\section*{Hydrogenic $2p\to1s$ decay: a wrong Zeno time and a wrong tail, mended}

\paragraph{On the model.}
A spinless nonrelativistic electron of mass $m$ and charge $-e$ is bound to a fixed point charge $Ze$; $a_0$ is the Bohr radius and $\alpha$ the fine-structure constant. The coupling is the retarded Coulomb-gauge term $(e/m)\mathbf A\cdot\mathbf p$, without $A^2$. The rotating-wave approximation (RWA) here keeps the states $|2p_z,0\rangle$ and $|1s,1_j\rangle$, coupled by $\hbar g_j$. Mode $j$ has frequency $\omega_j$, wave vector $\mathbf k$ and linear polarisation $\boldsymbol\epsilon$. We seek the survival probability $P(t)$ of $|2p_z,0\rangle$, counting energies from $1s$. The transition frequency $\omega_0$ and three abbreviations are
\begin{equation}
\omega_0=\frac{3Z^2\alpha c}{8a_0},\quad
\Lambda=\frac{3Zc}{2a_0},\quad
\lambda=\frac2\pi\Big(\frac23\Big)^9\alpha^3Z^2,\quad
F=\frac1{[1+(\omega/\Lambda)^2]^4}.
\end{equation}
With a bar for the average over photon directions, the mode sum gives
\begin{equation}\label{eq:J}
J(\omega)=\sum_j|g_j|^2\delta(\omega-\omega_j)
=\frac{\alpha\omega}{\pi m^2c^2}\overline{\sum_\epsilon|M|^2},\qquad
M=\langle1s|\mathrm e^{-i\mathbf k\cdot\mathbf r}\boldsymbol\epsilon\cdot\mathbf p|2p_z\rangle .
\end{equation}

\paragraph{On the two limits.}
The energy variance fixes the Zeno time $\tau_Z$:
\begin{equation}\label{eq:short}
P=1-t^2/\tau_Z^2+o(t^2),\qquad \tau_Z^{-2}=\int_0^\infty J\,d\omega .
\end{equation}
If $\Omega=\omega_0-\int_0^\infty J\,d\omega/\omega$ is positive, there is no bound state, and the resolvent gives
\begin{equation}
P=\Big|\int_0^\infty\frac{J\,\mathrm e^{-i\omega t}\,d\omega}{(\omega-\omega_0-\Delta)^2+\pi^2J^2}\Big|^2,\qquad
\Delta(\omega)=\mathrm{PV}\!\int_0^\infty\frac{J(\omega')\,d\omega'}{\omega-\omega'} .
\end{equation}
For smooth, decaying $J$ with $J\simeq C\omega^s$ near zero, the endpoint contributes the amplitude $Cs!/[\Omega^2(it)^{s+1}]$, so
\begin{equation}\label{eq:long}
P\simeq\frac{(C\,s!)^2}{\Omega^4t^{2s+2}}\qquad(t\to\infty).
\end{equation}

\paragraph{The wrong attempt.}
The following argument is wrong. ``Predictions are gauge invariant, so the form factor $F$ and the RWA carry over to any form of the coupling. Length-form matrix elements are $\omega/\omega_0$ times the velocity-form ones. For the same initial state we may therefore replace $\lambda\omega F$ by
\begin{equation}\label{eq:bad}
J_{\rm w}=\lambda\omega^3F/\omega_0^2\qquad\text{(wrong)}.
\end{equation}
Over $x=\omega/\Lambda>0$, the integrals of $x^3/(1+x^2)^4$ and $x^2/(1+x^2)^4$ are $1/12$ and $\pi/32$. Hence $\Omega_{\rm w}=\omega_0[1-4(2/3)^9/Z]$, and with $s=3$
\begin{equation}
\tau_{\rm w}=\frac{\sqrt{12}\,\omega_0}{\Lambda^2\sqrt\lambda}\propto Z^{-1},\qquad
P_{\rm w}\simeq\frac{36\lambda^2}{\omega_0^4\Omega_{\rm w}^4t^8}\qquad\text{(wrong)}
\end{equation}
are the Zeno time and the tail.''

\paragraph{The symptom.}
The golden-rule rate $\Gamma=2\pi J(\omega_0)$ hides the fault, because $\omega/\omega_0=1$ on resonance. A sum rule exposes it. Replace $1s$ in Eq.~\eqref{eq:J} by an arbitrary atomic state and sum over all of them. Closure gives $\langle(\boldsymbol\epsilon\cdot\mathbf p)^2\rangle$, which the polarisation sum and direction average turn into $\frac23\langle p^2\rangle$. In $2p$, $\langle p^2\rangle=(Z\alpha mc/2)^2$, so
\begin{equation}\label{eq:all}
J\le J_{\rm all}=\frac{\alpha^3Z^2\omega}{6\pi}.
\end{equation}
Yet at $\omega=\Lambda$ the ratio $J_{\rm w}/J_{\rm all}$ is $12(2/3)^9/(Z\alpha)^2$, or $91.6$ for O$^{7+}$. One channel would outweigh all channels together.

The wrong density $J_{\rm w}$ rises far above the bound $J_{\rm all}$ over a wide band of frequencies, while the Coulomb-gauge density $J=\lambda\omega F$, derived below, stays under it everywhere. Plotted for $Z=8$, $J_{\rm w}$ and $J$ cross only at the resonance, $\omega_0/\Lambda=0.0146$, the one frequency that the golden rule tests. The excess of $J_{\rm w}$ above $\omega_0$ shortens the Zeno time, and its steeper fall towards zero frequency, as $\omega^3$ instead of $\omega$, gives the wrong tail.

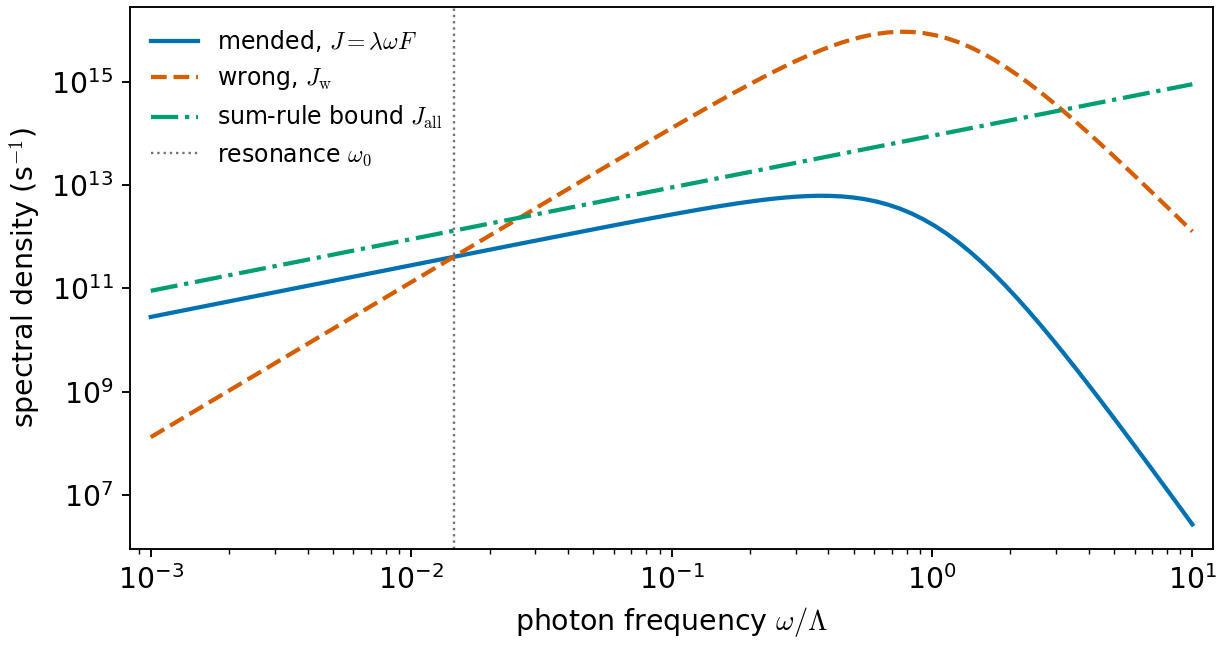

\paragraph{The faulty line.}
It is Eq.~\eqref{eq:bad}, taken for the same initial state. Keep two levels, put $\sigma_+=\sigma_-^\dagger=|2p_z\rangle\langle1s|$, choose phases that make $g_j$ real, and restore the counter-rotating terms. With photon annihilators $a_j$, write $H/\hbar=H_0+V$, where
\begin{equation}
H_0=\omega_0\sigma_+\sigma_-+\sum_j\omega_ja_j^\dagger a_j,\qquad
V=(\sigma_++\sigma_-)\sum_jg_j(a_j+a_j^\dagger).
\end{equation}
The attempt's coupling arises from the unitary transformation $\mathrm e^SH\mathrm e^{-S}$ with $S=(\sigma_+-\sigma_-)\sum_j(g_j/\omega_0)(a_j+a_j^\dagger)$. To first order in $g_j$ the transformed coupling is
\begin{equation}
V'=V+[S,H_0]=(\sigma_+-\sigma_-)\sum_j\frac{g_j\omega_j}{\omega_0}(a_j-a_j^\dagger),
\end{equation}
whose rotating part yields $J_{\rm w}$. The spectral density thus changes under the transformation. But the state transforms too; to the same order,
\begin{equation}
\mathrm e^S|2p_z,0\rangle=|2p_z,0\rangle-\sum_j\frac{g_j}{\omega_0}|1s,1_j\rangle .
\end{equation}
The attempt dropped this sum and so followed a different state. Applying $H_0+V'-\omega_0$ to the whole state gives the one-photon amplitudes $g_j\omega_j/\omega_0-(\omega_j-\omega_0)g_j/\omega_0=g_j$, which restores the original variance.

\paragraph{The mended derivation.}
Stay in the Coulomb gauge. With $b=a_0/Z$ and $\kappa=3/(2b)=\Lambda/c$, the orbitals are $\mathrm e^{-r/b}/\sqrt{\pi b^3}$ and $z\,\mathrm e^{-r/2b}/\sqrt{32\pi b^5}$. Since $\boldsymbol\epsilon\cdot\mathbf k=0$, integration by parts moves the gradient onto $1s$:
\begin{equation}
M=\frac{-i\hbar}{\sqrt{32}\,\pi b^5}\int(\boldsymbol\epsilon\cdot\mathbf r)\,z\,\frac{\mathrm e^{-\kappa r-i\mathbf k\cdot\mathbf r}}{r}\,d^3r
=-i\sqrt2\Big(\frac23\Big)^4\frac{\hbar}{b}\frac{\epsilon_z}{(1+k^2/\kappa^2)^2}.
\end{equation}
The integral, $8\pi\epsilon_z/(\kappa^2+k^2)^2$, follows by applying $-(\boldsymbol\epsilon\cdot\nabla_{\mathbf k})\partial_{k_z}$ to the Yukawa transform $4\pi/(\kappa^2+k^2)$. With $\hbar/b=Z\alpha mc$ and $\overline{\sum_\epsilon\epsilon_z^2}=2/3$, Eq.~\eqref{eq:J} becomes $J=\lambda\omega F$. The integrals of $x/(1+x^2)^4$ and $1/(1+x^2)^4$ are $1/6$ and $5\pi/32$, so Eqs.~\eqref{eq:short} and \eqref{eq:long}, with $s=1$, give
\begin{equation}\label{eq:good}
\tau_Z=\frac{\sqrt6}{\Lambda\sqrt\lambda}\propto Z^{-2},\qquad
P\simeq\frac{\lambda^2}{(\Omega t)^4},\qquad
\Omega=\omega_0\Big[1-\frac54\Big(\frac23\Big)^9Z\alpha^2\Big].
\end{equation}
To leading order in $\lambda$ the tail is $\lambda^2/(\omega_0t)^4$. For hydrogen, $\tau_Z=3.6$~fs.

\paragraph{The size of the error in O$^{7+}$.}
For $Z=8$ the model gives $\hbar\omega_0=653$~eV, $\lambda=4.12 \times 10^{-7}$ and $1/\Gamma=390$~fs. Define the crossover as the later time at which $\mathrm e^{-\Gamma t}$ equals the tail expression, and call the mended one $t_*$.

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended\\
\hline
Zeno time (s) & $1.16 \times 10^{-18}$ & $5.61 \times 10^{-17}$\\
Crossover in units of $1/\Gamma$ & $170$ & $99.3$\\
Tail at $t_*$ & $1.36 \times 10^{-72}$ & $7.81 \times 10^{-44}$\\
\end{tabular}
\end{center}

The attempt shortens the Zeno time by the factor $2\sqrt2/(Z\alpha)=48.4$ and multiplies the tail at $t_*$ by $1.75 \times 10^{-29}$.

\paragraph{On the counter-rotating terms.}
Within two levels they annihilate $|2p_z,0\rangle$ and leave the variance unchanged. With all atomic levels, terms that create a photon without lowering the atom's energy also contribute, and $J_{\rm all}$ of Eq.~\eqref{eq:all} replaces $J$ in Eq.~\eqref{eq:short}. Integrating up to a cutoff $\omega_c$ gives
\begin{equation}
\tau_{\rm all}=\frac1{\omega_c}\sqrt{\frac{12\pi}{\alpha^3Z^2}} .
\end{equation}
For an assumed $\omega_c=10\,\Lambda$, this model value for O$^{7+}$ is $1.81 \times 10^{-18}$~s, and it tends to zero as $\omega_c\to\infty$. The finite $\tau_Z$ of Eq.~\eqref{eq:good} therefore belongs to the stated gauge, initial state and rotating-wave truncation.